\section*{Finding the best read reference from four counts}

A three-bit charge-trap cell has eight states, numbered 0 to 7 in order of rising threshold voltage. After a high-temperature bake, a read must still separate states 6 and 7. A cell is read as state 7 if its threshold exceeds the reference $V$, and otherwise as state 6. This guide infers the two threshold distributions from counts, then finds the reference that minimises the errors and the uncertainty of that reference.

\subsection*{1. The data}

A known pattern places 100000 cells in each of the two states. After the bake, the cells are read at two references, $V_a$ and $V_b$. The counts below are made for this exercise and rounded to whole cells. The reference voltages are taken as exact.

\begin{center}
\begin{tabular}{lcc}
Reference & State-6 cells above it & State-7 cells below it\\
\hline
$V_a=$ 4.40 V & 6231 & 84\\
$V_b=$ 4.60 V & 98 & 1749
\end{tabular}
\end{center}

The model has three premises. Each state has a Gaussian threshold distribution, the cells are independent, and the two states are equally likely. Index 1 denotes state 6 and index 2 denotes state 7, with means $m_1<m_2$ and standard deviations $s_1,s_2$. Errors are counted at the boundary between these two states alone.

\textbf{Predict.} Four unknowns face four counts. Which transformation turns the equations for the unknowns into linear ones?

\subsection*{2. From counts to distributions}

The Gaussian tail function and density are
\begin{equation}
Q(x)=\frac12\,\mathrm{erfc}\!\left(\frac{x}{\sqrt2}\right),\qquad
\varphi(x)=\frac{e^{-x^2/2}}{\sqrt{2\pi}} .
\end{equation}
The inverse of $Q$ is the transformation sought: it turns a tail fraction into a distance from the mean, in standard deviations.

For each state, call the reference closer to its mean ``near'' and the other ``far''. For state 6 the near reference is $V_a$; for state 7 it is $V_b$. Let $p_i$ be the misread fraction at the near reference and $q_i$ that at the far one. Then
\begin{equation}
p_i=Q(u_i),\qquad q_i=Q(v_i),\qquad v_i>u_i .
\end{equation}
The references are $\Delta=V_b-V_a$ apart, which is $v_i-u_i$ standard deviations. Hence
\begin{equation}
s_i=\frac{\Delta}{v_i-u_i},\qquad m_1=V_a-s_1u_1,\qquad m_2=V_b+s_2u_2 .
\label{eq:param}
\end{equation}

The counts give $u_1=$ 1.536, $v_1=$ 3.096, $u_2=$ 2.109 and $v_2=$ 3.142. Equation (\ref{eq:param}) then yields
\begin{itemize}
\item state 6: $m_1=$ 4.203 V and $s_1=$ 0.1282 V;
\item state 7: $m_2=$ 5.008 V and $s_2=$ 0.1936 V.
\end{itemize}
The upper state is the broader one.

\textbf{Predict.} At the best reference, are the two states misread equally often? Decide before going on.

\subsection*{3. The condition for the minimum}

Write the distances of a reference from the two means as
\begin{equation}
z_1=\frac{V-m_1}{s_1},\qquad z_2=\frac{m_2-V}{s_2}.
\end{equation}
With equal prior probabilities, the error probability is
\begin{equation}
P(V)=\frac12\left[Q(z_1)+Q(z_2)\right].
\end{equation}
Since $Q'(x)=-\varphi(x)$, its derivative is
\begin{equation}
P'(V)=\frac12\left[f_2(V)-f_1(V)\right],\qquad f_i(V)=\frac{\varphi(z_i)}{s_i}.
\end{equation}
A stationary point therefore requires equal densities, not equal tails. Taking the logarithm of $f_1=f_2$ gives
\begin{equation}
\frac{(V-m_1)^2}{s_1^2}-\frac{(V-m_2)^2}{s_2^2}=2\ln\frac{s_2}{s_1}.
\label{eq:opt}
\end{equation}

Is there a solution between the means, and is it a minimum? Consider
\begin{equation}
F(V)=\ln\frac{f_2}{f_1}=\frac{z_1^2-z_2^2}{2}-\ln\frac{s_2}{s_1},\qquad
F'(V)=K=\frac{z_1}{s_1}+\frac{z_2}{s_2}.
\end{equation}
Between the means $K$ is positive, so $F$ rises and has at most one zero there. With $D=m_2-m_1$, the requirement $F(m_1)<0<F(m_2)$ becomes
\begin{equation}
-\frac{D^2}{2s_2^2}<\ln\frac{s_2}{s_1}<\frac{D^2}{2s_1^2}.
\label{eq:sep}
\end{equation}
This is the precise meaning of ``well separated'' here, and the inferred parameters satisfy it. At the zero, $P'$ changes from negative to positive, so $P$ has a local minimum.

It is also the global minimum. For $s_2>s_1$, $F$ is a quadratic that opens upwards, and its other zero lies below $m_1$. Coming from $V\to-\infty$, $P$ starts at $1/2$, rises to that other zero, falls to the zero between the means, and then rises towards $1/2$. The value at the inner zero is thus below $1/2$ and below every other value.

\textbf{Predict.} Equation (\ref{eq:opt}) is quadratic in $V$. Which root do you keep?

\subsection*{4. Solving for the reference}

Put $x=V-m_1$ and $L=\ln(s_2/s_1)$. Equation (\ref{eq:opt}) becomes
\begin{equation}
(s_2^2-s_1^2)x^2+2s_1^2Dx-s_1^2\left(D^2+2s_2^2L\right)=0 .
\end{equation}
For $s_2>s_1$ the product of the roots is negative, so the positive root is the one between the means. Written without a difference in the denominator, it gives
\begin{equation}
V^*=m_1+\frac{s_1\left(D^2+2s_2^2L\right)}{s_1D+s_2R},\qquad
R=\sqrt{D^2+2(s_2^2-s_1^2)L}.
\label{eq:vstar}
\end{equation}
The data give $V^*=$ 4.5365 V, which lies between the two references used.

Now check the prediction about the two kinds of error. Equation (\ref{eq:opt}) says $z_1^2-z_2^2=2L>0$, so $z_1>z_2$ and the broader state is misread more often. The misread fractions at $V^*$ are 0.465\% for state 6 and 0.741\% for state 7. Their mean is the minimum error probability, $P(V^*)=$ 0.603\%.

At $V_b$, the counts give an error fraction of 0.923\% directly. Moving the reference from $V_b$ to $V^*$ multiplies the error probability by 0.653.

The reference $V$ is varied in the figure, which shows the two misread fractions and their mean $P(V)$, with $m_1$, $s_1$, $m_2$ and $s_2$ held at their inferred values. The misread fractions are equal slightly below $V^*$. At $V^*$ itself, where $P$ is smallest, the state-7 curve already lies above the state-6 curve.

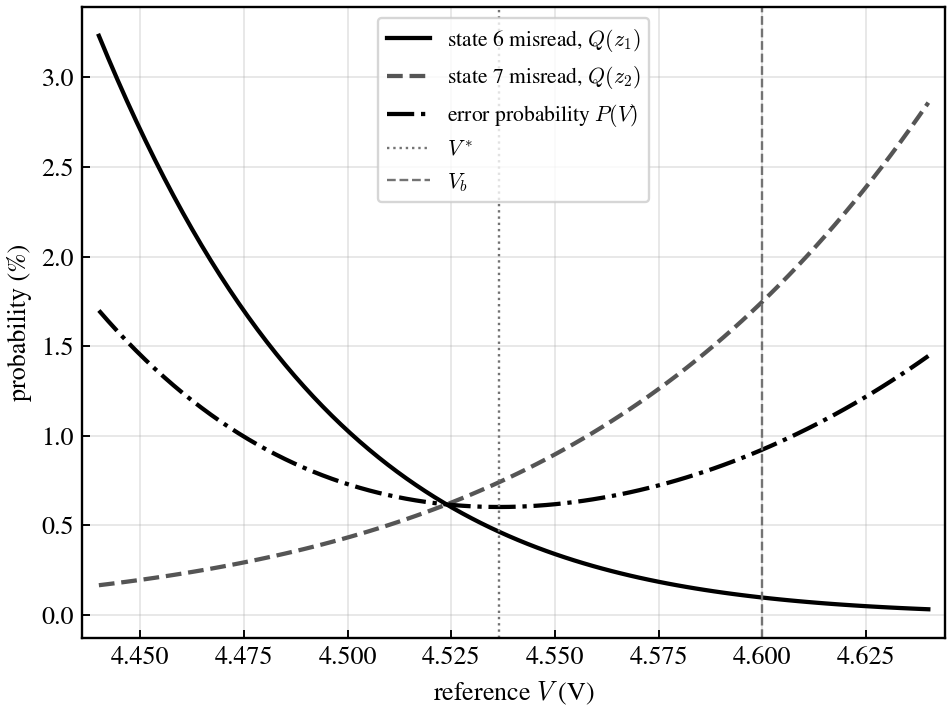

\textbf{Predict.} Suppose more state-7 cells had been found below the far reference $V_a$, with the near count unchanged. Would $V^*$ move down or up?

\subsection*{5. How a change in the data moves the answer}

Let the data change slightly. Since $F(V^*)=0$ must persist,
\begin{equation}
K\,dV^*=e_1-e_2,\qquad e_i=d\ln f_i\ \text{at fixed }V .
\label{eq:shift}
\end{equation}
At fixed $V$, the distance $z_i$ is a linear interpolation between $u_i$ and $v_i$:
\begin{equation}
z_i=(1-t_i)u_i+t_iv_i,\qquad t_i=\frac{z_i-u_i}{v_i-u_i},
\end{equation}
where $t_i$ is the fraction of the way from the near to the far reference and stays fixed. Because $1/s_i=(v_i-u_i)/\Delta$, the log density is $\ln(v_i-u_i)-z_i^2/2$ plus a constant. Differentiation gives
\begin{equation}
e_i=G_i\,du_i+H_i\,dv_i,
\end{equation}
\begin{equation}
G_i=-\frac{1+z_i(v_i-z_i)}{v_i-u_i},\qquad
H_i=\frac{1-z_i(z_i-u_i)}{v_i-u_i}.
\end{equation}
Here $z_i$ and $K$ are evaluated at $V^*$. The fractions enter through $du_i=-dp_i/\varphi(u_i)$ and $dv_i=-dq_i/\varphi(v_i)$.

The last prediction can now be settled. For state 7 the data give $H_2=$ 0.19, which is positive. A larger far count means $dv_2<0$, so $e_2<0$ and $V^*$ moves \emph{up}. With the near count fixed, extra cells below $V_a$ leave fewer cells between the references, and the inferred density of state 7 at $V^*$ falls. To first order, the shift is 0.021 mV per added cell.

\subsection*{6. Sampling errors}

\textbf{Predict.} The near and far counts of one state come from the same cells. Are their errors independent?

They are not: every cell misread at the far reference is also misread at the near one. For one cell, the probability of both events is $q_i$, so the covariance is $q_i-p_iq_i$. For $N$ independent cells,
\begin{equation}
\mathrm{Var}(p_i)=\frac{p_i(1-p_i)}{N},\quad
\mathrm{Var}(q_i)=\frac{q_i(1-q_i)}{N},\quad
\mathrm{Cov}(p_i,q_i)=\frac{q_i(1-p_i)}{N}.
\end{equation}
Any combination $a\,du_i+b\,dv_i$ then has the first-order variance
\begin{equation}
S_i(a,b)=\frac1N\left[\frac{a^2p_i(1-p_i)}{\varphi(u_i)^2}
+\frac{2ab\,q_i(1-p_i)}{\varphi(u_i)\varphi(v_i)}
+\frac{b^2q_i(1-q_i)}{\varphi(v_i)^2}\right].
\end{equation}

Differentiating equation (\ref{eq:param}) gives
\begin{equation}
\frac{ds_i}{s_i}=\frac{du_i-dv_i}{v_i-u_i},\qquad
\frac{dm_i}{s_i}=\pm\frac{u_i\,dv_i-v_i\,du_i}{v_i-u_i},
\end{equation}
with the upper sign for state 6 and the lower for state 7. The standard errors follow:
\begin{equation}
\sigma(s_i)=\frac{s_i\sqrt{S_i(1,-1)}}{v_i-u_i},\qquad
\sigma(m_i)=\frac{s_i\sqrt{S_i(v_i,-u_i)}}{v_i-u_i}.
\end{equation}
The two states occupy different cells, so their contributions to the variance of $V^*$ add:
\begin{equation}
\sigma(V^*)=\frac{\sqrt{S_1(G_1,H_1)+S_2(G_2,H_2)}}{K}.
\end{equation}

In the table, the observed fractions stand in for the true ones in these variances.

\begin{center}
\begin{tabular}{lcc}
Quantity & Value (V) & Standard error (mV)\\
\hline
$m_1$ & 4.203 & 3.9\\
$s_1$ & 0.1282 & 2.4\\
$m_2$ & 5.008 & 13\\
$s_2$ & 0.1936 & 5.9\\
$V^*$ & 4.5365 & 1.3
\end{tabular}
\end{center}

The best reference is known more closely than either mean. It is interpolated between the two references, whereas both means are extrapolated beyond them.

Rounding changes each count by at most half a cell. Adding the four effects with equal sign bounds the resulting shift to first order:
\begin{equation}
|\delta V^*|\le\frac{1}{2NK}\sum_{i=1}^{2}\left[\frac{|G_i|}{\varphi(u_i)}+\frac{|H_i|}{\varphi(v_i)}\right].
\end{equation}
This bound is 0.074 mV, smaller than the sampling error.

\subsection*{7. What the remaining error costs}

\textbf{Predict.} If the reference misses $V^*$ by $\delta$, does the error probability grow in proportion to $\delta$?

The first derivative vanishes at $V^*$, so the growth begins with $\delta^2$. Using $f_1'=-f_1z_1/s_1$ and $f_2'=f_2z_2/s_2$, and writing $f^*$ for the common density at $V^*$,
\begin{equation}
P''(V^*)=\frac12f^*K,\qquad
P(V^*+\delta)-P(V^*)\approx\frac14f^*K\delta^2 .
\end{equation}
Replacing $\delta^2$ by $\sigma(V^*)^2$ gives the leading-order mean penalty for further cells drawn from the same distributions. Relative to $P(V^*)$, it is 0.026\%. The four counts thus fix the reference at 4.5365 V with a standard error of 1.3 mV.